# Thermomechanical limit of frequency stability and mass resolution

A resonator mode of angular frequency $\omega_0$ and quality factor $Q$ is kept oscillating with stored energy $E$ at temperature $T$. We derive its Allan deviation under thermal force noise and the smallest uniformly spread added mass that it resolves, and evaluate both for a quartz tuning fork.

## Premises and conventions

**P1. Resonator.** One linear mode of an elastic body of density $\rho$ is excited. Its displacement field is $x(t)\,\mathbf u(\mathbf r)$, where the dimensionless shape $\mathbf u$ has magnitude 1 at a reference point. The mass of the body and the modal mass are

$$M=\int\rho\,dV,\qquad m=\int\rho\,|\mathbf u|^2\,dV .$$

The coordinate $x$ obeys

$$m\ddot x+m\Gamma\dot x+m\omega_0^2x=F_{\rm fb}+F_{\rm th},\qquad \Gamma=\frac{\omega_0}{Q},\qquad Q\gg1. \tag{1}$$

Here $\Gamma$ is the energy decay rate of the free mode, $F_{\rm fb}$ is the sustaining force and $F_{\rm th}$ is the thermal force. The parameters $m$, $\Gamma$ and $\omega_0$ depend neither on time nor on amplitude.

**P2. Heat bath.** The damping comes from a bath in equilibrium at temperature $T$, with $k_BT\gg\hbar\omega_0$. The thermal force is Gaussian, has zero mean and is white:

$$\langle F_{\rm th}(t)F_{\rm th}(t')\rangle=\Lambda\,\delta(t-t'). \tag{2}$$

Its strength $\Lambda$ is the same whether or not the mode is driven.

**P3. Ideal amplitude stabilisation.** The amplitude $A$ and the phase of the motion are read without noise or delay. The loop applies a noiseless force proportional to the instantaneous velocity,

$$F_{\rm fb}=m\left[\Gamma-2\lambda\,\frac{A-A_0}{A_0}\right]\dot x. \tag{3}$$

At the set amplitude $A_0$ this force cancels the damping. The rate $\lambda$ fixes how fast the amplitude is restored, and $0<\lambda\ll\omega_0$. The stored energy, kinetic plus potential, is

$$E=\tfrac12m\omega_0^2A_0^2, \tag{4}$$

so $A_0$ is a peak value.

**P4. Weak noise and long averaging.** The motion is treated to first order in $F_{\rm th}$. This requires that the amplitude deviation be small compared with $A_0$ and that the random change of phase during a measurement be small compared with one radian. The averaging time $\tau$ satisfies $\omega_0\tau\gg1$.

**P5. Added mass.** A mass $\delta M\ll M$ is rigidly attached and changes neither the stiffness nor the damping force. "Uniformly spread" means that it adds the same fraction $\delta M/M$ to the mass of every element of the resonator.

**P6. Measures of stability.** The total phase is written $\theta=\omega_0t+\varphi$, and the fractional frequency deviation is $y=\dot\varphi/\omega_0$. Its mean over the $n$-th of a series of adjacent intervals, each of length $\tau$, is

$$\bar y_n=\frac{\varphi(t_n+\tau)-\varphi(t_n)}{\omega_0\tau},\qquad t_{n+1}=t_n+\tau. \tag{5}$$

The Allan variance is defined by

$$\sigma_y^2(\tau)=\tfrac12\left\langle(\bar y_{n+1}-\bar y_n)^2\right\rangle. \tag{6}$$

Spectral densities are one-sided and per hertz. A mass counts as resolved when the frequency shift it causes equals the root-mean-square error of one frequency reading.

## Step 1. Strength of the thermal force

By P2, $\Lambda$ can be found with the loop switched off. The response of (1) to a unit impulse at $t=0$ is

$$g(t)=\frac{e^{-\Gamma t/2}\sin\omega_dt}{m\omega_d},\qquad \omega_d^2=\omega_0^2-\frac{\Gamma^2}{4},$$

and the stationary motion is $x(t)=\int_0^\infty g(t')F_{\rm th}(t-t')\,dt'$. On squaring and averaging, the delta function in (2) removes one of the two time integrals:

$$\langle x^2\rangle=\Lambda\int_0^\infty g^2\,dt=\frac{\Lambda}{m^2\omega_d^2}\left[\frac1{2\Gamma}-\frac{\Gamma}{2(\Gamma^2+4\omega_d^2)}\right]=\frac{\Lambda}{2m^2\Gamma\omega_0^2}.$$

The second equality uses $\sin^2\omega_dt=\tfrac12(1-\cos2\omega_dt)$, and the third uses $\Gamma^2+4\omega_d^2=4\omega_0^2$.

For a classical harmonic mode in equilibrium, the equipartition theorem gives $\tfrac12m\omega_0^2\langle x^2\rangle=\tfrac12k_BT$. Equating the two expressions for $\langle x^2\rangle$ yields

$$\Lambda=2m\Gamma k_BT. \tag{7}$$

This is the fluctuation–dissipation relation for the mode. When the loop is switched on it cancels the damping force, but by P2 and P3 the random force (7) remains.

## Step 2. Equations for amplitude and phase

Collect all forces other than the elastic one in

$$F=-m\Gamma\dot x+F_{\rm fb}+F_{\rm th},$$

so that (1) reads $\ddot x+\omega_0^2x=F/m$. Replace the pair $(x,\dot x)$ by the pair $(A,\varphi)$ through

$$x=A\cos\theta,\qquad \dot x=-\omega_0A\sin\theta,\qquad \theta=\omega_0t+\varphi. \tag{8}$$

This is a change to polar coordinates in the plane of $x$ and $-\dot x/\omega_0$, and it is invertible for $A>0$.

The time derivative of the first relation in (8) must agree with the second, which requires

$$\dot A\cos\theta-A\dot\varphi\sin\theta=0.$$

Differentiating the second relation and inserting it in the equation of motion gives

$$\dot A\sin\theta+A\dot\varphi\cos\theta=-\frac{F}{m\omega_0}.$$

Multiply these two equations by $\cos\theta$ and $\sin\theta$ respectively and add them to isolate $\dot A$. Multiply them by $-\sin\theta$ and $\cos\theta$ and add them to isolate $\dot\varphi$. The result is

$$\dot A=-\frac{F\sin\theta}{m\omega_0},\qquad \dot\varphi=-\frac{F\cos\theta}{m\omega_0A}. \tag{9}$$

A given impulse therefore shifts the phase by an amount inversely proportional to the amplitude.

## Step 3. Action of the loop

Write $\delta A=A-A_0$. With (3) and (8), the total force becomes

$$F=-2m\lambda\frac{\delta A}{A_0}\,\dot x+F_{\rm th}=2m\lambda\omega_0\,\delta A\,\frac{A}{A_0}\sin\theta+F_{\rm th}.$$

Without noise, (9) has the solution $A=A_0$, $\theta=\theta_0(t)=\omega_0t+\varphi_0$, with any constant $\varphi_0$. The deviation $\delta A$ is of first order in $F_{\rm th}$. By P4 we may thus put $A=A_0$ and $\theta=\theta_0$ in every coefficient that multiplies $\delta A$ or $F_{\rm th}$:

$$\frac{d\,\delta A}{dt}=-2\lambda\sin^2\theta_0\;\delta A-\frac{F_{\rm th}\sin\theta_0}{m\omega_0},$$

$$\dot\varphi=-\lambda\sin2\theta_0\;\frac{\delta A}{A_0}-\frac{F_{\rm th}\cos\theta_0}{m\omega_0A_0}.$$

Because $\lambda\ll\omega_0$, the deviation $\delta A$ varies slowly on the scale of one period. By the method of averaging, to leading order in $\lambda/\omega_0$ its periodic coefficients are replaced by their means over a cycle. The mean of $\sin^2\theta_0$ is $\tfrac12$ and that of $\sin2\theta_0$ is zero. The thermal force is not slow, so its coefficients are kept. This leaves

$$\frac{d\,\delta A}{dt}=-\lambda\,\delta A-\frac{F_{\rm th}\sin\theta_0}{m\omega_0}, \tag{10}$$

$$\dot\varphi=-\frac{F_{\rm th}\cos\theta_0}{m\omega_0A_0}. \tag{11}$$

The two equations are decoupled. The amplitude has a restoring term. The phase has none, because the loop takes its timing from the motion itself and every value of $\varphi_0$ is an equally good solution.

## Step 4. The amplitude fluctuation is bounded

The stationary solution of (10) is

$$\delta A(t)=-\frac1{m\omega_0}\int_0^\infty e^{-\lambda t'}F_{\rm th}(t-t')\sin\theta_0(t-t')\,dt'.$$

Square it, average with (2), and replace $\sin^2\theta_0$ by $\tfrac12$ under the slowly decaying exponential:

$$\langle\delta A^2\rangle=\frac{\Lambda}{m^2\omega_0^2}\cdot\frac12\cdot\frac1{2\lambda}=\frac{\Gamma k_BT}{2\lambda m\omega_0^2}.$$

Dividing by $A_0^2$ and using (4) gives

$$\frac{\langle\delta A^2\rangle}{A_0^2}=\frac D\lambda,\qquad D\equiv\frac{\Gamma k_BT}{4E}. \tag{12}$$

The amplitude condition in P4 is therefore $\sqrt{D/\lambda}\ll1$.

## Step 5. The phase diffuses

Integrate (11) over an interval of length $\tau$ that starts at $t_n$:

$$\Delta\varphi_n=-\frac1{m\omega_0A_0}\int_{t_n}^{t_n+\tau}F_{\rm th}(t)\cos\theta_0(t)\,dt. \tag{13}$$

The mean of this increment is zero. By (2), its variance is

$$\langle\Delta\varphi_n^2\rangle=\frac{\Lambda}{m^2\omega_0^2A_0^2}\int_{t_n}^{t_n+\tau}\cos^2\theta_0\,dt.$$

By (7) and (4), the prefactor equals $2\Gamma k_BT/(m\omega_0^2A_0^2)=\Gamma k_BT/E$. Carrying out the integral,

$$\langle\Delta\varphi_n^2\rangle=\frac{\Gamma k_BT}{2E}\left[\tau+\frac{\sin2\theta_0(t_n+\tau)-\sin2\theta_0(t_n)}{2\omega_0}\right].$$

The second term in the bracket is at most $1/\omega_0$ in magnitude, which is a fraction $1/(\omega_0\tau)$ of the first. It is dropped under P4, and

$$\langle\Delta\varphi_n^2\rangle=\frac{\Gamma k_BT}{2E}\,\tau=2D\tau. \tag{14}$$

The variance grows linearly with time, so $D$ is the diffusion constant of the phase. Over the two intervals that enter (6), the phase condition in P4 reads $\sqrt{4D\tau}\ll1$.

The increments of two adjacent intervals are integrals of $F_{\rm th}$ over times that do not overlap. The delta function in (2) then contributes nothing to their product:

$$\langle\Delta\varphi_n\,\Delta\varphi_{n+1}\rangle=0. \tag{15}$$

## Step 6. The Allan deviation

By (5), $\bar y_n=\Delta\varphi_n/(\omega_0\tau)$. Equations (14) and (15) give

$$\langle\bar y_n^2\rangle=\frac{2D}{\omega_0^2\tau},\qquad\langle\bar y_n\,\bar y_{n+1}\rangle=0.$$

Expanding the square in (6),

$$\sigma_y^2=\tfrac12\left[\langle\bar y_{n+1}^2\rangle+\langle\bar y_n^2\rangle\right]-\langle\bar y_n\,\bar y_{n+1}\rangle=\langle\bar y_n^2\rangle=\frac{2D}{\omega_0^2\tau}. \tag{16}$$

For this noise the Allan variance thus equals the variance of a single reading. Inserting $D=\omega_0k_BT/(4QE)$ gives the first result:

$$\boxed{\;\sigma_y(\tau)=\sqrt{\frac{k_BT}{2Q\,\omega_0E\,\tau}}\;} \tag{17}$$

The loop rate $\lambda$ does not appear in it. No step compared $\tau$ with the amplitude decay time $2/\Gamma$ of the free mode, so under P1–P4 equation (17) holds for averaging times on either side of that time.

The loop supplies the mean dissipated power $P=m\Gamma\langle\dot x^2\rangle=\Gamma E=\omega_0E/Q$. Eliminating $E$ from (17) gives the equivalent form

$$\sigma_y(\tau)=\frac1Q\sqrt{\frac{k_BT}{2P\tau}}. \tag{18}$$

Hence $\sigma_y$ falls as $Q^{-1/2}$ at fixed stored energy and frequency, and as $Q^{-1}$ at fixed power.

## Step 7. Check in the frequency domain

Averaged over a cycle, the correlation function of $y$ that follows from (11) is $(2D/\omega_0^2)\,\delta(t-t')$. By the Wiener–Khinchin theorem, the one-sided spectral density is twice the weight of the delta function:

$$S_y=\frac{4D}{\omega_0^2}=\frac{k_BT}{Q\omega_0E}.$$

Let $\nu$ be the Fourier frequency and $v=\pi\nu\tau$. Averaging over $\tau$ multiplies the spectrum by $\sin^2v/v^2$. Taking the difference of adjacent averages multiplies it by $4\sin^2v$. With the factor $\tfrac12$ of (6),

$$\sigma_y^2=\int_0^\infty S_y\,\frac{2\sin^4v}{v^2}\,d\nu=\frac{2S_y}{\pi\tau}\int_0^\infty\frac{\sin^4v}{v^2}\,dv.$$

Use $\sin^4v=\sin^2v-\tfrac14\sin^22v$ and the standard integral $\int_0^\infty v^{-2}\sin^2(pv)\,dv=\pi p/2$ for $p>0$. The last integral is then $\pi/2-\pi/4=\pi/4$. Therefore $\sigma_y^2=S_y/(2\tau)$, which is the square of (17).

## Step 8. Frequency shift caused by added mass

The mode satisfies an eigenvalue equation $\mathcal K\mathbf u=\omega^2\rho\,\mathbf u$, where the elastic operator $\mathcal K$ does not contain the density. By P5, a uniformly spread mass leaves $\mathcal K$ unchanged and replaces $\rho$ by $\rho\,(1+\delta M/M)$. The same shape $\mathbf u$ then solves the loaded problem, provided that $\omega^2(1+\delta M/M)=\omega_0^2$. To first order in $\delta M/M$,

$$\frac{\delta\omega}{\omega_0}=\left(1+\frac{\delta M}{M}\right)^{-1/2}-1=-\frac{\delta M}{2M}. \tag{19}$$

The mass in (19) is $M$, and the modal mass has dropped out. The reason is that the added mass is weighted with the same $|\mathbf u|^2$ as the resonator's own mass, so that $\delta m/m=\delta M/M$.

For another distribution $\delta\rho$, Rayleigh's principle states that $\omega^2$, the ratio of modal stiffness to modal mass, is stationary under small changes of the mode shape. Provided that the load does not mix the mode with another of equal or nearly equal frequency, the change of shape is small, and to first order

$$\frac{\delta\omega}{\omega_0}=-\frac{\delta m}{2m},\qquad\delta m=\int\delta\rho\,|\mathbf u|^2\,dV. \tag{20}$$

A load that meets this condition and is concentrated where $|\mathbf u|=1$ has $\delta m=\delta M$, and for it $m$ takes the place of $M$ in (19).

## Step 9. Mass resolution

Suppose that the unloaded frequency $\omega_0$ is known and that the loaded oscillator is read for a time $\tau$. By (19), the added mass is estimated as $-2M\bar y$. By (16), the root-mean-square error of $\bar y$ is $\sigma_y$, which the load leaves unchanged to lowest order in $\delta M/M$. The criterion of P6 then gives the second result:

$$\boxed{\;\delta M_{\min}=2M\sigma_y(\tau)=M\sqrt{\frac{2k_BT}{Q\,\omega_0E\,\tau}}\;} \tag{21}$$

If the unloaded frequency is itself obtained from one reading of length $\tau$, the estimate is a difference of two uncorrelated readings. Their variances add, and the error is $\sqrt2\,\delta M_{\min}$. Equations (17) and (21) hold under P1–P5 with the conventions of P6.

## Step 10. The mode of a tuning fork

The model fork has two identical tines clamped in a rigid base. Each is a uniform Euler–Bernoulli beam of length $L$, thickness $h$ in the direction of bending and width $b$, with Young's modulus $Y$ along its length. The tines move as mirror images, and $x$ is the tip deflection of either one. The base does not move and is no part of the resonator mass, so

$$M=2\rho\,bhL.$$

With $z$ measured from the clamp, the beam equation for the shape $u(z)$ is

$$u''''=\beta^4u,\qquad\beta^4=\frac{12\rho\,\omega_0^2}{Yh^2}.$$

The clamp imposes $u=u'=0$ at $z=0$, and the free end imposes $u''=u'''=0$ at $z=L$. The clamp conditions are met by

$$u\propto\cosh\beta z-\cos\beta z-\eta\,(\sinh\beta z-\sin\beta z).$$

With $\xi=\beta L$, the two conditions at the free end require

$$\eta=\frac{\cosh\xi+\cos\xi}{\sinh\xi+\sin\xi}=\frac{\sinh\xi-\sin\xi}{\cosh\xi+\cos\xi}.$$

Cross-multiplying gives $1+\cos\xi\cosh\xi=0$, whose lowest positive root is $\xi$ = 1.8751. The fundamental frequency is

$$\omega_0=\xi^2\,\frac h{L^2}\sqrt{\frac Y{12\rho}}. \tag{22}$$

To find the modal mass, use the identity

$$4\beta^4u^2=\frac d{dz}\Big[z\big(\beta^4u^2-2u'u'''+u''^2\big)+3uu'''-u'u''\Big],$$

which follows on differentiating the bracket and substituting $u''''=\beta^4u$. The bracket vanishes at the clamp and equals $L\beta^4u(L)^2$ at the free end. With $u(L)=1$ this gives $\int_0^Lu^2\,dz=L/4$. For the two tines together,

$$m=\frac M4,\qquad E=\frac18M\omega_0^2A_0^2. \tag{23}$$

Inserting (23) in (21) gives the resolution of the fork in terms of its tip amplitude:

$$\delta M_{\min}=\frac4{A_0}\sqrt{\frac{Mk_BT}{Q\,\omega_0^3\,\tau}}. \tag{24}$$

A mass shared equally between the two tips preserves the mirror symmetry, so it does not mix the mode with the one of equal frequency in which both tines move in the same direction. By (20) and (23), such a mass is resolved to one quarter of the value (24).

## Numerical illustration: a quartz fork as a deposition monitor

A model fork of α-quartz at $T$ = 298 K collects a uniform tungsten deposit on the four long faces of each tine. The deposit is assumed to satisfy P5. The tines are assumed to lie along the crystal $c$ axis and are treated as purely elastic. The following parameters are assumed, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Tine length $L$ | 3 mm |
| Tine thickness $h$ | 0.3 mm |
| Tine width $b$ | 0.2 mm |
| Quality factor $Q$ | 50000 |
| Tip amplitude $A_0$ | 100 nm |
| Loop rate $\lambda$ | 100 s⁻¹ |

**Density.** The compiled lattice constants are $a$ = 4.9137 Å and $c$ = 5.4047 Å (Sutter 2016). The hexagonal cell has volume $\tfrac{\sqrt3}2a^2c$ and is assumed to hold 3 formula units of SiO₂. With atomic masses of 28.085 amu for Si and 15.999 amu for O, the density is $\rho$ = 2649 kg/m³.

**Young's modulus.** The compiled stiffnesses are $C_{11}$ = 86.79 GPa, $C_{12}$ = 6.986 GPa, $C_{13}$ = 11.75 GPa and $C_{33}$ = 105.49 GPa (Xie 2023). We take Hooke's law in its trigonal form, with stresses $s_i$ and strains $e_i$ in Voigt notation and axis 3 along $c$:

$$s_1=C_{11}e_1+C_{12}e_2+C_{13}e_3+C_{14}e_4,$$

$$s_2=C_{12}e_1+C_{11}e_2+C_{13}e_3-C_{14}e_4,$$

$$s_3=C_{13}(e_1+e_2)+C_{33}e_3.$$

Under uniaxial stress along $c$, $s_1=s_2=0$. In the sum of the first two equations $C_{14}$ cancels, and $e_1+e_2=-2C_{13}e_3/(C_{11}+C_{12})$. The third equation then gives

$$Y=\frac{s_3}{e_3}=C_{33}-\frac{2C_{13}^2}{C_{11}+C_{12}},$$

so that $Y$ = 102.5 GPa.

**Mode.** Equation (22) gives $\omega_0$ = 2.11 × 10⁵ s⁻¹, a frequency of 33.5 kHz. The two tines have the mass $M$ = 9.53 × 10⁻⁷ kg, and the modal mass is $m$ = 2.38 × 10⁻⁷ kg. By (23) the stored energy is $E$ = 5.28 × 10⁻¹¹ J, and the loop supplies $P$ = 2.22 × 10⁻¹⁰ W. By (12) the phase diffusion constant is $D$ = 8.20 × 10⁻¹¹ rad²/s.

**Check of the premises.** For averaging times from 0.01 s to 100 s, the quantities required to be small take at most the following values, each below one thousandth.

| Premise | Quantity | Value |
|---|---|---|
| P1 | $1/Q$ | 2.0 × 10⁻⁵ |
| P2 | $\hbar\omega_0/(k_BT)$ | 5.4 × 10⁻⁹ |
| P3 | $\lambda/\omega_0$ | 4.8 × 10⁻⁴ |
| P4 | $\sqrt{D/\lambda}$ | 9.1 × 10⁻⁷ |
| P4 | $\sqrt{4D\tau}$ | 1.8 × 10⁻⁴ |
| P4 | $1/(\omega_0\tau)$ | 4.8 × 10⁻⁴ |
| P5 | $\delta M_{\min}/M$ | 1.2 × 10⁻⁹ |

**Stability and resolution.** The coated area is $4(b+h)L$ = 6 mm², and a tungsten atom has the mass 183.84 amu. Dividing $\delta M_{\min}$ by both gives the resolved number of atoms per unit area. Equations (17) and (21) yield:

| $\tau$ (s) | $\sigma_y$ | $\delta M_{\min}$ (kg) | Tungsten atoms per cm² |
|---|---|---|---|
| 0.01 | 6.08 × 10⁻¹⁰ | 1.16 × 10⁻¹⁵ | 6.33 × 10¹⁰ |
| 1 | 6.08 × 10⁻¹¹ | 1.16 × 10⁻¹⁶ | 6.33 × 10⁹ |
| 100 | 6.08 × 10⁻¹² | 1.16 × 10⁻¹⁷ | 6.33 × 10⁸ |

With an averaging time of 1 s, thermal force noise limits the model fork to an Allan deviation of 6.08 × 10⁻¹¹, which is a frequency error of 2.04 × 10⁻⁶ Hz. The corresponding resolution for a uniformly spread mass is 1.16 × 10⁻¹⁶ kg, or 6.33 × 10⁹ tungsten atoms per cm².

How much resolution is gained by averaging longer, and how much by raising the quality factor? The plot shows $\delta M_{\min}$ from (21) against $\tau$ at $T$ = 298 K for the model fork, with $Q$ = 50000 and $A_0$ = 100 nm, and for the same fork with a tenfold $Q$ at either the same stored energy or the same power. All three curves fall as $\tau^{-1/2}$, with no change of slope at the amplitude decay time $2/\Gamma$ (0.48 s for the model fork), and the higher $Q$ lowers $\delta M_{\min}$ by a factor of 3.16 at fixed $E$ but tenfold at fixed $P$.

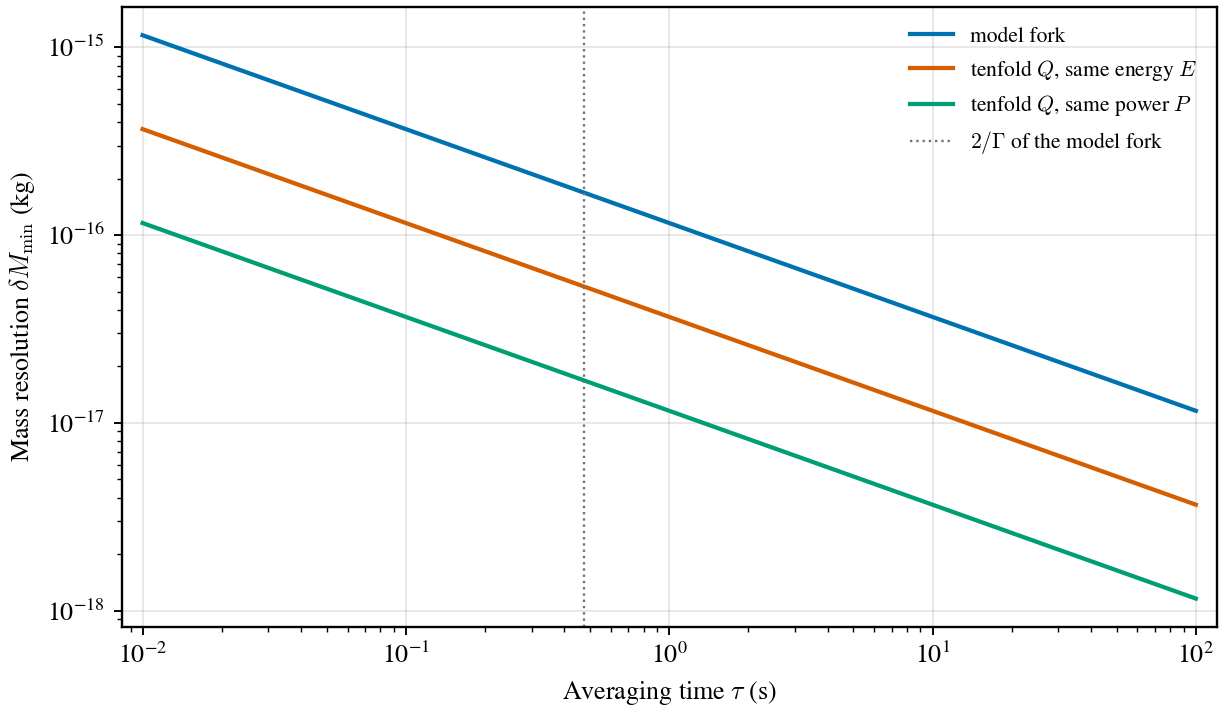

